# Reading a square well from the tail of the structure factor

## 1. Model and data

A classical, uniform, isotropic fluid of one component is in equilibrium at number density $\rho$ and temperature $T$, with $\beta=1/k_BT$. Its particles interact in pairs through the square well

$$u(r)=\begin{cases}\infty, & r<\sigma,\\ -\varepsilon, & \sigma<r<\lambda\sigma,\\ 0, & r>\lambda\sigma,\end{cases}$$

with $\varepsilon>0$ and $1<\lambda<2$. Write $r_1=\sigma$ and $r_2=\lambda\sigma$ for the two edges and $\eta=\pi\rho\sigma^3/6$ for the packing fraction. With $g(r)$ the radial distribution function and $h=g-1$, the static structure factor is

$$S(k)=1+\rho\int h\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r=1+\frac{4\pi\rho}{k}\int_0^\infty\phi(r)\sin kr\,dr,\qquad \phi=rh. \tag{1}$$

The table lists $N=20$ values $S_i=S(k_i)$ at $\rho$ = 2.5 nm⁻³ and $T$ = 300 K, with $k$ in nm⁻¹. They were made for this exercise by a calculation on a model fluid and rounded to four decimals. Every result below belongs to that model.

| $k$ | $S$ | $k$ | $S$ | $k$ | $S$ | $k$ | $S$ |
|---|---|---|---|---|---|---|---|
| 60 | 1.0032 | 75 | 0.9994 | 90 | 1.0011 | 105 | 0.9979 |
| 63 | 1.0022 | 78 | 1.0060 | 93 | 1.0011 | 108 | 1.0019 |
| 66 | 1.0026 | 81 | 1.0020 | 96 | 1.0011 | 111 | 1.0026 |
| 69 | 0.9986 | 84 | 0.9961 | 99 | 1.0006 | 114 | 0.9991 |
| 72 | 0.9942 | 87 | 0.9978 | 102 | 0.9978 | 117 | 0.9979 |

Your problem is to find $\sigma$, $\lambda$, $\varepsilon$ and the pressure $P$, each with its error. At each prompt, write down an answer before you read on.

## 2. What a jump does to $S(k)$

> **Predict.** At contact, $g$ jumps from zero to $g(\sigma^+)$. Does this produce a sine or a cosine in $S(k)$, and with which power of $k$?

Denote a jump by $[X]_j=X(r_j^+)-X(r_j^-)$ and put $\Delta_j=[g]_j$. Assume that $g$ and $g'$ are continuous except at $r_1$ and $r_2$. Assume also that $\phi$ has three derivatives on each of finitely many intervals, and that $\phi$ and these derivatives are integrable and vanish at infinity.

Integrate (1) by parts on each interval. The origin contributes nothing because $\phi(0)=0$, and each edge leaves the difference of two boundary terms:

$$\int_0^\infty\phi\sin kr\,dr=\frac1k\sum_j[\phi]_j\cos kr_j+\frac1k\int_0^\infty\phi'\cos kr\,dr.$$

A second integration by parts gives

$$\int_0^\infty\phi'\cos kr\,dr=-\frac1k\sum_j[\phi']_j\sin kr_j-\frac1k\int_0^\infty\phi''\sin kr\,dr,$$

and a third shows that the last integral is $O(1/k)$. Since $[\phi]_j=r_j\Delta_j$, we have $S-1=M+O(k^{-4})$ with

$$M(k)=\sum_{j=1}^2\left(A_j\frac{\cos kr_j}{k^2}-B_j\frac{\sin kr_j}{k^3}\right),\qquad A_j=4\pi\rho r_j\Delta_j,\quad B_j=4\pi\rho[\phi']_j. \tag{2}$$

Each jump therefore produces a cosine that decays as $k^{-2}$. With $4\pi\rho\sigma^3=24\eta$, the leading part reads

$$S(k)-1=\frac{24\eta}{(k\sigma)^2}\Big[g(\sigma^+)\cos k\sigma+\lambda\Delta_2\cos\lambda k\sigma\Big]+O(k^{-3}). \tag{3}$$

The Ornstein–Zernike relation gives the transform of the direct correlation function as $\rho\hat c=1-1/S=(S-1)-(S-1)^2/S$. The last term is $O(k^{-4})$, so $\rho\hat c$ has the same tail (2).

> **Predict.** What is the sign of the second cosine?

The cavity function $y=g\,e^{\beta u}$ is positive and continuous across steps of the potential. Put $b=e^{\beta\varepsilon}-1$. Moving outward, the Boltzmann factor steps from $0$ to $1+b$ and then down to $1$, so

$$\Delta_1=g(\sigma^+)=(1+b)\,y(r_1),\qquad \Delta_2=-b\,y(r_2). \tag{4}$$

Hence $A_1>0$ and $A_2<0$.

## 3. From amplitudes to pressure

> **Predict.** Does the amplitude of the core oscillation suffice to fix the pressure?

For pair forces the virial theorem gives the compressibility factor $Z=\beta P/\rho$ as

$$Z=1-\frac{2\pi\beta\rho}{3}\int_0^\infty r^3u'g\,dr=1+\frac{2\pi\rho}{3}\int_0^\infty r^3y\,\frac{d e^{-\beta u}}{dr}\,dr.$$

Treat each step as the limit of a steep ramp. The derivative becomes a delta function at each edge, and its weight multiplied by $y(r_j)$ is $\Delta_j$. Therefore

$$Z=1+4\eta\big[g(\sigma^+)+\lambda^3\Delta_2\big]=1+\frac{r_1^2A_1+r_2^2A_2}{6}. \tag{5}$$

For hard spheres $b=0$, and (5) reduces to $Z=1+4\eta g(\sigma^+)$. The square well needs both amplitudes, and its outer edge contributes with a negative sign. The last form of (5) contains the radii and amplitudes of the tail and requires no approximation for $y$.

## 4. Fitting the table

> **Predict.** Multiply the data $d_i=S_i-1$ by $k_i^2$. How would you locate the two radii in the result?

By (2), the product is a sum of two cosines at leading order. Project it on a trial cosine:

$$\Phi(r)=\frac2N\sum_i k_i^2d_i\cos k_ir.$$

Since $\cos^2$ averages to $1/2$, edge $j$ contributes about $A_j$ at $r=r_j$. The wavenumbers are multiples of their spacing $\kappa$, so $r$ and $2\pi/\kappa-r$ give the same $\Phi$. To remove this ambiguity, take as given that both edges lie below $\pi/\kappa$ = 1.05 nm.

In that range the highest maximum of $\Phi$ is 24.1 nm⁻², at 0.400 nm. Subtract this cosine from $k_i^2d_i$ and project again. The deepest minimum is then −13.6 nm⁻², at 0.600 nm. These values, with $B_1=B_2=0$, start a least-squares fit of (2) in the six parameters $\mathbf p=(r_1,r_2,A_1,A_2,B_1,B_2)$.

Let $\mathbf M$ be the column of values $M(k_i)$ and $J_{ia}=\partial M(k_i)/\partial p_a$. Linearising $\mathbf M$ and minimising $|\mathbf d-\mathbf M|^2$ gives the Gauss–Newton step

$$\mathbf p\to\mathbf p+G(\mathbf d-\mathbf M),\qquad G=(J^{\mathsf T}J)^{-1}J^{\mathsf T}. \tag{6}$$

Three steps give the following values. The standard errors are derived in the next section.

| Edge | $r_j$ (nm) | $A_j$ (nm⁻²) | $B_j$ (nm⁻³) |
|---|---|---|---|
| core | 0.39986 ± 0.00011 | 22.98 ± 0.06 | 56 ± 16 |
| well | 0.59985 ± 0.00017 | -14.27 ± 0.06 | -48 ± 15 |

It follows that $\eta$ = 0.0837, $g(\sigma^+)$ = 1.83 and $\Delta_2$ = −0.757.

Can both edges be seen in the data? The plot compares the values $k_i^2d_i$ with $k^2M(k)$ at the fitted parameters and with its core term ($j=1$) alone. The core term oscillates with a nearly constant amplitude of 23 nm⁻² and misses points by up to about 14 nm⁻², whereas adding the well edge produces the beat that the data follow, with period $2\pi/(r_2-r_1)$ = 31 nm⁻¹.

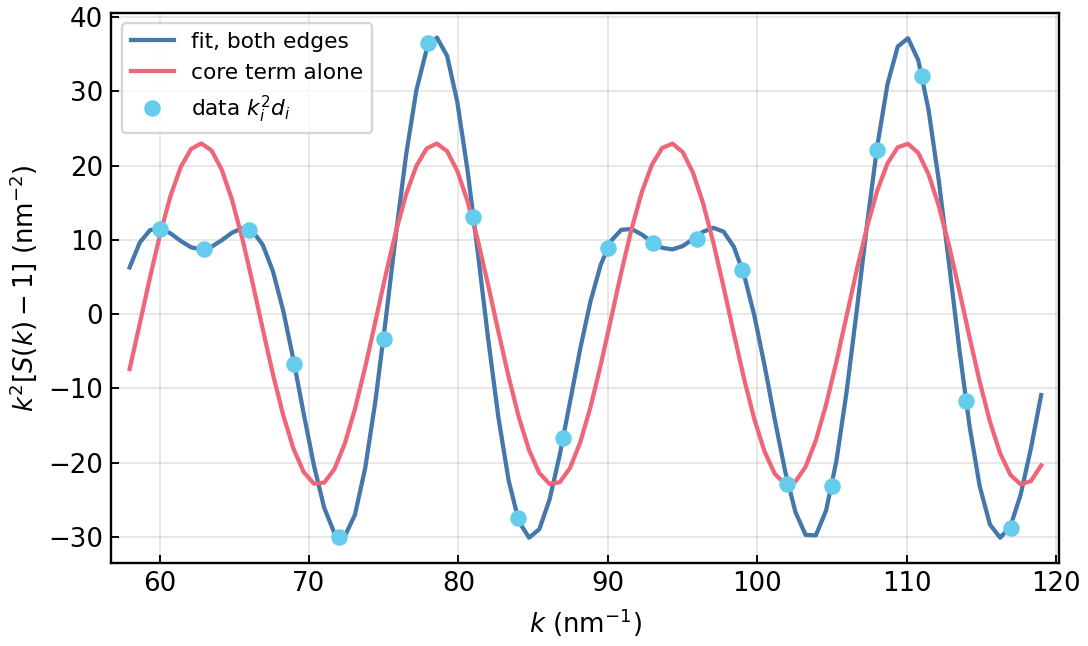

## 5. How the errors carry through

At the minimum, $J^{\mathsf T}(\mathbf d-\mathbf M)=0$. Change the data by $\delta\mathbf S$ and keep first order, counting the residuals as small quantities too. Then $J^{\mathsf T}(\delta\mathbf S-J\,\delta\mathbf p)=0$, or

$$\delta\mathbf p=G\,\delta\mathbf S. \tag{7}$$

Take $\rho$, $T$ and the $k_i$ as free of error. Model the rounding errors as independent and uniform over an interval of width $q$ = 0.0001. Each has standard deviation $s=q/\sqrt{12}$ = 2.9 × 10⁻⁵. The fit itself leaves a scatter of $|\mathbf d-\mathbf M|/\sqrt{N-6}$ = 3.5 × 10⁻⁵.

Averaging $\delta\mathbf p\,\delta\mathbf p^{\mathsf T}$ gives the covariance matrix, and with it the standard error $s_X$ of any function $X(\mathbf p)$:

$$C=s^2GG^{\mathsf T}=s^2(J^{\mathsf T}J)^{-1},\qquad s_X^2=(\nabla X)^{\mathsf T}C\,\nabla X. \tag{8}$$

> **Predict.** Which has the smaller relative error, the radius $r_1$ or the amplitude $A_1$?

At leading order $\partial M/\partial A_j=\cos(kr_j)/k^2$ and $\partial M/\partial r_j=-A_j\sin(kr_j)/k$. For an estimate, keep the diagonal of $J^{\mathsf T}J$ and replace the squared sines and cosines by $1/2$:

$$s_{A_j}\approx s\sqrt{\frac{2}{\sum_i k_i^{-4}}},\qquad s_{r_j}\approx\frac{s}{|A_j|}\sqrt{\frac{2}{\sum_i k_i^{-2}}}.$$

In this estimate the relative error of the radius is smaller by the factor $\bar kr_j$, where $\bar k^2=\sum k_i^{-2}/\sum k_i^{-4}$. Here $\bar kr_1$ = 31.

The estimates for the core are 0.058 nm⁻² and 3.3 × 10⁻⁵ nm. The full matrix gives a larger $s_{r_1}$: the columns of $J$ for $r_1$ and $B_1$ both oscillate as $\sin kr_1$, and the two parameters have a correlation coefficient of −0.94. The radius remains the better determined, with a relative error of 0.028% against 0.27%.

The gradients needed for the well range and the pressure follow from $\lambda=r_2/r_1$ and (5):

$$\frac{\delta\lambda}{\lambda}=\frac{\delta r_2}{r_2}-\frac{\delta r_1}{r_1},\qquad \delta Z=\frac16\sum_j\left(r_j^2\,\delta A_j+2r_jA_j\,\delta r_j\right).$$

With (8) they give $\lambda$ = 1.5001 ± 0.0005 and $Z$ = 0.756 ± 0.004, so that $P$ = 7.83 ± 0.04 MPa.

The core contributes 0.612 to $Z-1$ and the well edge -0.856. The hard-sphere formula would thus put the pressure above the ideal-gas value, whereas it lies below. Because the two contributions partly cancel, the relative error of $Z-1$, 1.7%, exceeds that of either amplitude.

## 6. The depth of the well

> **Predict.** Both jumps are now known. Do they determine $\varepsilon$?

The two equations (4) contain three unknowns: $b$, $y(r_1)$ and $y(r_2)$. A closure, meaning a prescription for $y$, must be added. Take the one with which the data were made, the density expansion cut after first order: $y=1+\rho\,(f*f)$. Here $*$ is the three-dimensional convolution and $f=e^{-\beta u}-1$ is the Mayer function.

In terms of the unit step $\theta$, $f=b\,\theta(r_2-r)-(1+b)\,\theta(r_1-r)$. The convolution of two such steps is the overlap volume $V_{mn}$ of spheres with radii $r_m$ and $r_n$ whose centres are a distance $r$ apart. Thus

$$y=1+\rho\left[(1+b)^2V_{11}-2b(1+b)V_{12}+b^2V_{22}\right], \tag{9}$$

$$V_{mn}=\frac{\pi(r_m+r_n-r)^2\left[r^2+2r(r_m+r_n)-3(r_m-r_n)^2\right]}{12r}$$

for $|r_m-r_n|\le r\le r_m+r_n$, and $V_{mn}=0$ at larger $r$. Since $\lambda<2$, the lower bound is met for all $r\ge\sigma$. Each $V_{mn}$ vanishes quadratically at its upper bound, so $g$ and $g'$ are continuous there, as Section 2 assumed.

The core amplitude now supplies a cubic equation for $b$:

$$H(b,\mathbf p)=4\pi\rho r_1(1+b)\,y(r_1)-A_1=0.$$

At the fitted parameters $H$ increases with $b$ for $b>0$, so its positive root, $b$ = 0.819, is unique. Differentiating $H=0$ and $\varepsilon=k_BT\ln(1+b)$ gives

$$\delta b=-\frac{\nabla_{\mathbf p}H\cdot\delta\mathbf p}{\partial H/\partial b},\qquad \delta\varepsilon=\frac{k_BT}{1+b}\,\delta b.$$

Equation (8) then yields $\varepsilon/k_B$ = 179.5 ± 0.7 K, a result conditional on the closure (9).

The amplitude $A_2$ did not enter $H$ and can serve as a check. Equations (4) and (9) predict $A_2=-4\pi\rho r_2b\,y(r_2)$ = -14.14 nm⁻². The prediction minus the fitted value is 0.14 nm⁻², and the standard error of this difference, from (8), is 0.09 nm⁻².

## 7. If the edges were soft

> **Predict.** Blur the edges over a width $w$. At which $k$ does the tail change, and is $kw<1$ enough to keep the fitted amplitude within its standard error?

Model the blur by extending $\phi$ as an odd function of $r$ and convolving it with a normalised Gaussian of standard deviation $w$. Each jump becomes an error-function ramp. The convolution theorem applied to (1) gives

$$S_w(k)-1=e^{-k^2w^2/2}\,[S(k)-1].$$

For $kw>1$ the factor is below $e^{-1/2}$, and it falls faster than any power of $k$, which cuts off the $k^{-2}$ tail.

For an assumed $w$ = 0.002 nm, $kw$ is at most 0.23 across the table. Insert $\delta S_i=(e^{-k_i^2w^2/2}-1)M(k_i)$ in (7). A fit that presumes sharp edges then shifts $A_1$ by −0.30 nm⁻², or 4.8 standard errors, and the inferred $Z$ by 0.0042. The condition $kw<1$ is therefore not enough, and the quoted errors rest on the premise of sharp edges.

## 8. The hidden parameters

The data were generated from (1) and (9), with $g=e^{-\beta u}y$ and the assumed values $\sigma$ = 0.4 nm, $\lambda$ = 1.5 and $\varepsilon/k_B$ = 180 K. For these, (5) gives $Z$ = 0.7624.

> **Predict.** Would the fit return these values if the table had unlimited decimals?

The data differ from $M$, evaluated at the hidden parameters, by the rounding errors plus the $O(k^{-4})$ remainder omitted from (2). Equation (7) is linear, so it carries each part through separately:

| Quantity | Inferred minus hidden | Standard error | From rounding | From remainder |
|---|---|---|---|---|
| $\sigma$ (nm) | -0.00014 | 0.00011 | -0.00014 | 0 |
| $\lambda$ | 0.0001 | 0.0005 | 0.0001 | 0 |
| $\varepsilon/k_B$ (K) | -0.51 | 0.71 | -0.43 | -0.10 |
| $Z$ | -0.0061 | 0.0040 | -0.0066 | 0.0007 |

In each row the last two entries add up to the actual error to within a third of a standard error. More decimals would reduce $s$, and every standard error in proportion. They would leave the last column, which comes from cutting off the large-$k$ expansion after two orders.